\section*{Short-circuit power of an inverter near its cutoff}

\subsection*{Question}

An inverter consists of an n-channel transistor between the output and ground and a p-channel transistor between the output and a supply of voltage $V$. The input voltage $V_{\mathrm{in}}$ drives both gates. The thresholds $V_{Tn}$ and $V_{Tp}$ are counted as positive magnitudes. The overdrives are $w_n=V_{\mathrm{in}}-V_{Tn}$ and $w_p=V-V_{\mathrm{in}}-V_{Tp}$, and the drain voltages are $u_n=V_{\mathrm{out}}$ and $u_p=V-V_{\mathrm{out}}$. Each transistor obeys the square law
\begin{equation}\label{eq:law}
I=\begin{cases}
0, & w\le 0,\\
b\,(wu-u^2/2), & w>0,\ 0\le u<w,\\
b\,w^2/2, & w>0,\ u\ge w \quad\text{(saturation)},
\end{cases}
\end{equation}
which defines the gain factor $b$. The transistors have no capacitances and no gate current, and the output is unloaded. The input swings between $0$ and $V$, also when $V$ is changed. Each period $T$ contains one rising and one falling edge. Each edge is linear and has the full duration $t$ from rail to rail, with $2t\le T$. The short-circuit power $P$ is $V$ times the mean current that passes through both transistors from the supply to ground.

The reference gate has $V=2.5$~V and equal thresholds $V_T=1.2$~V. Its assumed parameters are a gain factor $b=0.2$~mA/V$^2$ for both transistors, an edge duration $t=1$~ns and a period $T=10$~ns. All numerical results are those of this model gate.

Find the power $P_0$ of the reference gate. Then make each of the following changes, starting every time from the reference gate. Predict the sign and size of the effect by reasoning, and then calculate $P/P_0$.
\begin{enumerate}
\item[(a)] The supply is set to 2.6~V, to 2.45~V or to 2.35~V. Compare the first case with one in which the thresholds rise in proportion to the supply.
\item[(b)] Both thresholds are lowered, or both are raised, by 20~mV. Then one threshold alone is lowered by this amount.
\item[(c)] In a population of gates, the two thresholds of each gate share a shift that is uniformly distributed between $-a$ and $a$. Find the mean power for the assumed half-widths $a=40$~mV and $a=100$~mV.
\item[(d)] The edge duration or the period is doubled. Then the linear edge is replaced by a half cosine of the same full duration.
\item[(e)] Both gain factors are doubled. Then that of the n-channel transistor alone is doubled.
\item[(f)] The temperature $\theta$ rises from $\theta_0=300$~K to 330~K. Assume that both thresholds fall at the rate $\kappa=1$~mV/K and that $b\propto\theta^{-m}$ with an assumed exponent $m=1.5$.
\item[(g)] An assumed load capacitance $C=10$~fF is connected from the output to ground.
\end{enumerate}

\subsection*{Solution for the reference gate}

Parts (b) and (e) break the symmetry, so we allow unequal thresholds and unequal gain factors $b_n$, $b_p$ from the start. The sum of the overdrives does not depend on the input:
\begin{equation}\label{eq:window}
w_n+w_p=V-V_{Tn}-V_{Tp}\equiv\Delta .
\end{equation}
If $\Delta\le0$, no input voltage makes both overdrives positive. At least one transistor is off at every instant, and $P=0$. If $\Delta>0$, both conduct while $x=V_{\mathrm{in}}-V_{Tn}$ lies between $0$ and $\Delta$. We call this interval the window; in it $w_n=x$ and $w_p=\Delta-x$.

Without a load the two transistors carry the same current. They cannot both be below saturation, because $u_n<w_n$ and $u_p<w_p$ would add up to $V<\Delta$, contrary to Eq.~\eqref{eq:window}. The common current therefore equals the saturation current of one transistor. By Eq.~\eqref{eq:law} it cannot exceed the saturation current of the other, so it is the smaller of the two:
\begin{equation}\label{eq:min}
I(x)=\tfrac12\min\left[b_nx^2,\;b_p(\Delta-x)^2\right].
\end{equation}
The rising and the falling parabola meet at $x_0=\Delta\sqrt{b_p}/(\sqrt{b_n}+\sqrt{b_p})$, where the current has its peak
\begin{equation}\label{eq:peak}
I_{\mathrm{pk}}=\frac{b_e\Delta^2}{8},\qquad
b_e=\frac{4b_nb_p}{\left(\sqrt{b_n}+\sqrt{b_p}\right)^2}.
\end{equation}
A linear edge has a slope of magnitude $V/t$ and crosses the window in the time $t_w=t\Delta/V$. Each parabola, taken from its vertex to the peak, has the mean value $I_{\mathrm{pk}}/3$. The charge passed during one edge is thus
\begin{equation}\label{eq:charge}
Q=\frac{t}{V}\int_0^{\Delta}I(x)\,dx=\frac13\,I_{\mathrm{pk}}t_w=\frac{b_e\Delta^3t}{24V}.
\end{equation}
The supply delivers the energy $VQ$ on each of the two edges of a period, so
\begin{equation}\label{eq:general}
P=\frac{2VQ}{T}=\frac{b_e}{12}\,\Delta^3\,\frac{t}{T}\qquad(\Delta>0).
\end{equation}
For equal transistors $b_e=b$ and $\Delta=V-2V_T$, which gives
\begin{equation}\label{eq:P}
P=\begin{cases}
\dfrac{b}{12}\,(V-2V_T)^3\,\dfrac{t}{T}, & V>2V_T,\\[1ex]
0, & V\le 2V_T.
\end{cases}
\end{equation}
The premises of Eq.~\eqref{eq:P} are the square law with no current below threshold, equal transistors, linear edges and the absence of capacitance at the output.

The reference gate has a window of width $\Delta_0=100$~mV, which the input crosses in 40~ps. The peak current is 250~nA, and
\begin{equation}
P_0=1.67\ \mathrm{nW}.
\end{equation}
The predictions below use the origin of the cube: two powers of $\Delta$ come from the height of the current pulse and one from its duration. The factor $1/V$ in the duration cancels the factor $V$ in the energy per charge.

\subsection*{(a) Supply voltage}

\emph{Reasoning.} A higher supply widens the window by the whole increase, so the power rises. The step to 2.6~V is 4.0\,\% of the supply, but it doubles the window. The pulse becomes four times as high, and the product of its duration and $V$ doubles, so we expect a factor of 8. The step to 2.45~V halves the window and should leave $1/8$ of the power. The supply of 2.35~V lies below $2V_T=2.4$~V and closes the window.

\emph{Calculation.} For a change $\delta V$ of the supply, Eq.~\eqref{eq:P} gives
\begin{equation}\label{eq:supply}
\frac{P}{P_0}=(1+r)^3,\qquad r=\frac{\delta V}{\Delta_0}\ge-1 .
\end{equation}
At 2.6~V the ratio is 8 and the power is 13.3~nW. At 2.45~V the ratio is 0.125 and the power is 0.208~nW. At 2.35~V the power is zero. That gate still inverts, because with the input at either rail one transistor has the positive overdrive $V-V_T=1.15$~V and the other is off.

The response to small changes is measured by the logarithmic sensitivity
\begin{equation}
\frac{\partial\ln P}{\partial\ln V}=\frac{3V}{V-2V_T},
\end{equation}
which is 75 for the reference gate. The corresponding linear estimate $1+3r$ gives $4.0$ for the first change and the impossible value $-0.50$ for the second. The omitted terms $3r^2+r^3$ stand in the ratio $r+r^2/3$ to the retained change $3r$, so the linear estimate requires $|\delta V|\ll\Delta_0$. By Eq.~\eqref{eq:supply}, an increase of $(2^{1/3}-1)\Delta_0=26.0$~mV doubles the power.

If the thresholds rise in proportion to the supply, to 1.248~V, the window grows by the same 4.0\,\% as the supply, and $P/P_0=1.125$. The large response at fixed thresholds thus comes from $\Delta_0$ being a small difference of two larger voltages.

How far from the reference supply can the linear estimate be trusted? The plot shows $P/P_0$ against $V$ with $b$, $t$, $T$ and $V_T=1.2$~V held fixed: the cube rises from zero at the cutoff of 2.4~V, while its tangent $1+3r$ follows it only close to 2.5~V, falls short on both sides and turns negative below 2.47~V. With thresholds in proportion to the supply, the power stays close to $P_0$ over the whole range shown.

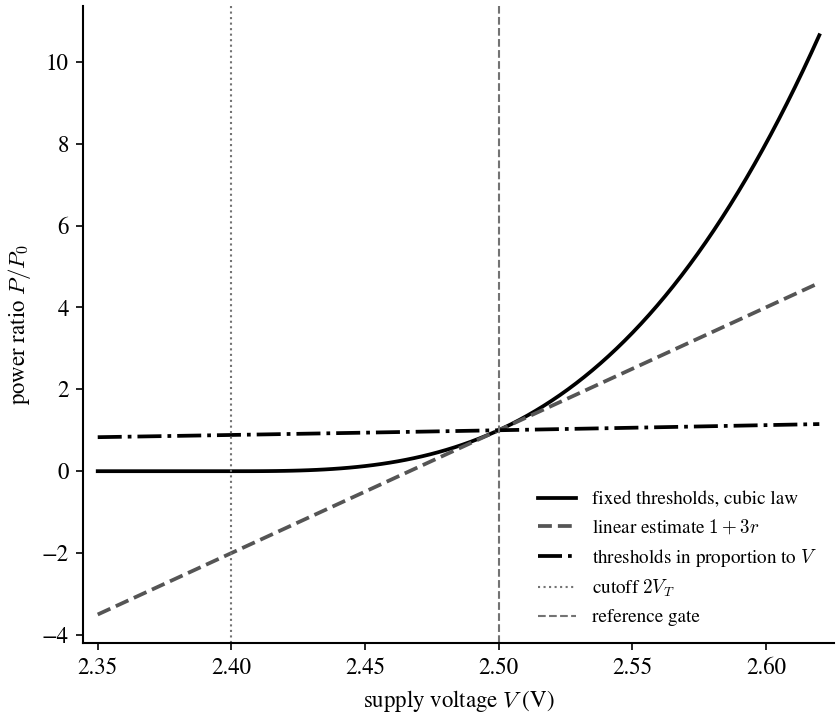

\subsection*{(b) Thresholds}

\emph{Reasoning.} Each threshold sets one end of the window. Lowering both by 20~mV widens it by 40\,\%, and raising both narrows it by the same amount. The power moves opposite to the thresholds. Since the cube is convex for positive argument, the gain on lowering must exceed the loss on raising. Lowering one threshold alone moves one end of the window and gives half the widening.

\emph{Calculation.} With shifts $\delta V_{Tn}$ and $\delta V_{Tp}$ that leave the window open, Eq.~\eqref{eq:general} gives
\begin{equation}\label{eq:threshold}
\frac{P}{P_0}=\left(1-\frac{\delta V_{Tn}+\delta V_{Tp}}{\Delta_0}\right)^3 .
\end{equation}
The ratio is 2.74 when both thresholds are lowered and 0.216 when both are raised. It is 1.73 when one alone is lowered, whichever of the two it is. The sum of the shifts is what enters, so equal and opposite shifts displace the window without changing the power. For a common shift the sensitivity is
\begin{equation}
\frac{\partial\ln P}{\partial\ln V_T}=-\frac{6V_T}{V-2V_T},
\end{equation}
which is $-72$ for the reference gate. The sensitivities to supply and threshold add up to 3, in agreement with the proportional scaling in (a). A common rise of $\Delta_0/2=50$~mV removes the short-circuit power altogether.

\subsection*{(c) Spread of the thresholds}

\emph{Reasoning.} The mean threshold is unchanged, but the mean power is not. Pair each gate with the shift $\xi$ with one that has the shift $-\xi$. As in (b), the gate with the lower thresholds gains more than its partner loses, so the mean power rises. By convexity the mean of a pair grows with $|\xi|$. The mean ratio for the population therefore lies between 1 and that of the extreme pair $\xi=\pm a$, which is 2.92 for the narrower spread and 13.5 for the wider one.

\emph{Calculation.} A gate with the shift $\xi$ has the window $\Delta_0-2\xi$ and contributes if $\xi<\Delta_0/2$. Hence
\begin{equation}
\frac{\langle P\rangle}{P_0}=\frac{1}{2a}\int_{-a}^{\min(a,\,\Delta_0/2)}\left(1-\frac{2\xi}{\Delta_0}\right)^3d\xi .
\end{equation}
With $g=2a/\Delta_0$ the integral is
\begin{equation}
\frac{\langle P\rangle}{P_0}=\begin{cases}
1+g^2, & g\le1,\\[0.5ex]
\dfrac{(1+g)^4}{8g}, & g\ge1,
\end{cases}
\end{equation}
and both branches equal 2 at $g=1$. For $a=40$~mV we have $g=0.80$; every gate has an open window, and the mean ratio is 1.64. For $a=100$~mV we have $g=2.0$, and the mean ratio is 5.06. In this second population the fraction $(g-1)/(2g)$, or 25\,\% of the gates, has no short-circuit power at all. The mean rises nevertheless, because a gate can lose at most $P_0$, whereas the gate with the lowest thresholds dissipates 27 times $P_0$.

\subsection*{(d) Timing and shape of the edges}

\emph{Reasoning.} By Eq.~\eqref{eq:min} the current depends on the instantaneous input voltage and not on its rate of change. A slower edge therefore stretches the pulse at constant height, and doubling $t$ should double the power. A longer period leaves each pulse as it is and makes the pulses rarer, so doubling $T$ should halve the power. For an edge of another shape, what counts is its slope inside the window. The window is a narrow interval around $V/2$, where a half cosine is steeper than the linear edge by the factor $\pi/2$. We expect the power to fall to about $2/\pi$ of its value.

\emph{Calculation.} Equation~\eqref{eq:P} gives 3.33~nW for the doubled edge duration and 0.833~nW for the doubled period. The energy per period, $PT$, doubles in the first case and is unchanged in the second.

With $\tau$ the time since the start of the edge, the half cosine is
\begin{equation}
V_{\mathrm{in}}=\frac V2\left(1-\cos\frac{\pi\tau}{t}\right),\qquad 0\le\tau\le t .
\end{equation}
Inside the window write $V_{\mathrm{in}}=V/2\pm z\Delta_0/2$ with $0\le z\le1$, and let $\epsilon=\Delta_0/V=0.040$. The current is $I_{\mathrm{pk}}(1-z)^2$ and the slope of the input is $(\pi V/2t)\sqrt{1-\epsilon^2z^2}$. We convert the time integral of the current into an integral over $z$, add the two halves of the window and divide by the charge in Eq.~\eqref{eq:charge}:
\begin{equation}
\frac{P}{P_0}=\frac{6}{\pi}\int_0^1\frac{(1-z)^2}{\sqrt{1-\epsilon^2z^2}}\,dz .
\end{equation}
The square root lies between $\sqrt{1-\epsilon^2}$ and 1, so the ratio lies between $2/\pi=0.6366$ and $2/(\pi\sqrt{1-\epsilon^2})=0.6371$. Numerical integration gives 0.6367. The power falls by 36.3\,\%, although the full duration of the edge is the same.

\subsection*{(e) Gain factors}

\emph{Reasoning.} The gain factors do not affect the window. Doubling both doubles the current at every input voltage and therefore doubles the power. Doubling $b_n$ alone raises the rising parabola in Eq.~\eqref{eq:min} and leaves the falling one in place. The current doubles in the lower part of the window and is unchanged in the upper half, where the p-channel transistor limits it. The ratio must lie between 1 and 2, and the peak must move to a lower input voltage.

\emph{Calculation.} For $b_n=b_p=2b$, Eq.~\eqref{eq:peak} gives $b_e=2b$ and thus $P/P_0=2$. For $b_n=kb$ and $b_p=b$ it gives
\begin{equation}
\frac{P}{P_0}=\frac{b_e}{b}=\frac{4k}{(1+\sqrt k)^2},\qquad x_0=\frac{\Delta_0}{1+\sqrt k}.
\end{equation}
With $k=2$ the ratio is 1.37, and the peak moves from $V_{\mathrm{in}}=1.250$~V to 1.241~V. The ratio increases with $k$ and tends to 4 as $k\to\infty$. In that limit the p-channel transistor sets the current over the whole window, and the integral of the current over $x$ is $b\Delta_0^3/6$ in place of $b\Delta_0^3/24$. No increase of a single gain factor therefore raises the power as much as the step of the supply to 2.6~V does.

\subsection*{(f) Temperature}

\emph{Reasoning.} Two effects compete. The falling thresholds widen the window and raise the power, while the falling gain factor lowers it. At $\theta_0$ the window widens at the relative rate $2\kappa/\Delta_0$, which the cube turns into a rise of 6.0\,\% per kelvin in the power. At the same temperature the gain factor loses 0.50\,\% per kelvin. The thresholds dominate, and the power rises. Over the whole interval the window grows by 60\,\%, so we expect a factor somewhat below the cube of the window ratio, which is about 4.

\emph{Calculation.} Inserting the assumed temperature laws into Eq.~\eqref{eq:P} gives
\begin{equation}
\frac{P}{P_0}=\left(\frac{\theta}{\theta_0}\right)^{-m}\left[1+\frac{2\kappa(\theta-\theta_0)}{\Delta_0}\right]^3 .
\end{equation}
At 330~K the first factor is 0.867 and the second is 4.10. The ratio is 3.55, and the power is 5.92~nW.

The sign of this response depends on the distance from cutoff. For a gate with the window $\Delta$ at $\theta_0$,
\begin{equation}
\left.\frac{d\ln P}{d\theta}\right|_{\theta_0}=\frac{6\kappa}{\Delta}-\frac{m}{\theta_0}.
\end{equation}
This vanishes at $\Delta=6\kappa\theta_0/m=1.2$~V, which corresponds to a supply of 3.6~V with the given thresholds. Between cutoff and that supply a small temperature rise increases the short-circuit power of the model gate, and above it the same rise decreases the power.

\subsection*{(g) Load capacitance}

A load removes a premise of Eq.~\eqref{eq:P}, since the two transistor currents now differ by the current into the capacitor. The short-circuit charge is then the charge through the transistor that is being switched off. We take the output to have settled at a rail before each edge. By symmetry the two edges pass equal short-circuit charges, so it suffices to treat the rising input.

\emph{Reasoning.} The p-channel transistor starts with zero drain voltage and gains drain voltage as the n-channel transistor discharges the capacitor. While the input crosses the window, the n-channel transistor can remove at most the charge $(b\Delta_0^3/6)\,(t/V)$, the time integral of its saturation current. This lowers the output by at most 1.33~mV, or 1.33\,\% of $\Delta_0$. The p-channel transistor is thus switched off before its drain voltage becomes comparable with the window. The short-circuit power should fall to a fraction of $P_0$ of the same order as this percentage.

\emph{Calculation.} Introduce $s=x/\Delta_0$, $y=u_p/\Delta_0$ and the scaled currents $i_{n,p}=I_{n,p}/(b\Delta_0^2)$. Charge conservation at the output, $C\,du_p/d\tau=I_n-I_p$, becomes
\begin{equation}\label{eq:ode}
\frac{dy}{ds}=\lambda\,(i_n-i_p),\qquad y(0)=0,\qquad \lambda=\frac{b\Delta_0^2t}{CV}=0.080.
\end{equation}
Dividing the charge through the p-channel transistor by the charge in Eq.~\eqref{eq:charge} gives
\begin{equation}\label{eq:loadratio}
\frac{P}{P_0}=24\int_0^1 i_p\,ds .
\end{equation}
We bound this integral from both sides. Since $i_p$ vanishes at $y=0$, the variable $y$ cannot become negative. From $i_p\ge0$ and $i_n\le s^2/2$, Eq.~\eqref{eq:ode} yields
\begin{equation}\label{eq:yup}
y\le\frac{\lambda s^3}{6}.
\end{equation}
The output therefore stays at or above $V-\lambda\Delta_0/6$, which exceeds $\Delta_0$. The n-channel transistor is saturated throughout the window, and $i_n=s^2/2$. For the p-channel transistor, Eq.~\eqref{eq:law} implies in both conducting regions
\begin{equation}\label{eq:ip}
(1-s)\,y-\frac{y^2}{2}\le i_p\le(1-s)\,y .
\end{equation}
The right-hand inequality and Eq.~\eqref{eq:yup} give $i_p\le\lambda(1-s)s^3/6$, whose integral over the window is $\lambda/120$. Inserting this bound on $i_p$ into Eq.~\eqref{eq:ode} gives
\begin{equation}\label{eq:ylow}
y\ge\frac{\lambda s^3}{6}-\lambda^2\left(\frac{s^4}{24}-\frac{s^5}{30}\right).
\end{equation}
On the left of Eq.~\eqref{eq:ip} we use Eq.~\eqref{eq:ylow} in the term $(1-s)y$ and Eq.~\eqref{eq:yup} in the term $y^2/2$. Integration according to Eq.~\eqref{eq:loadratio} then gives
\begin{equation}
\frac{\lambda}{5}-\frac{13\lambda^2}{210}\le\frac{P}{P_0}\le\frac{\lambda}{5}.
\end{equation}
The short-circuit power falls to between 1.56\,\% and 1.60\,\% of $P_0$.

The total power drawn from the supply moves in the opposite direction. Once in each period the supply also delivers the charge $CV$ to the load, so the total is $P+CV^2/T$. The added term is 6.25~$\mu$W, which exceeds the whole of $P_0$.

\subsection*{Collected results}

\begin{center}
\begin{tabular}{llc}
\hline
Part & Change & $P/P_0$\\
\hline
(a) & supply 2.6~V & 8\\
(a) & supply 2.45~V & 0.125\\
(a) & supply 2.35~V & 0\\
(a) & supply 2.6~V, thresholds in proportion & 1.125\\
(b) & both thresholds lower by 20~mV & 2.74\\
(b) & both thresholds higher by 20~mV & 0.216\\
(b) & one threshold lower by 20~mV & 1.73\\
(c) & spread of $\pm40$~mV, mean & 1.64\\
(c) & spread of $\pm100$~mV, mean & 5.06\\
(d) & edge duration doubled & 2\\
(d) & period doubled & $1/2$\\
(d) & half-cosine edges & 0.637\\
(e) & both gain factors doubled & 2\\
(e) & one gain factor doubled & 1.37\\
(f) & temperature 330~K & 3.55\\
(g) & load of 10~fF & 0.0156 to 0.0160\\
\hline
\end{tabular}
\end{center}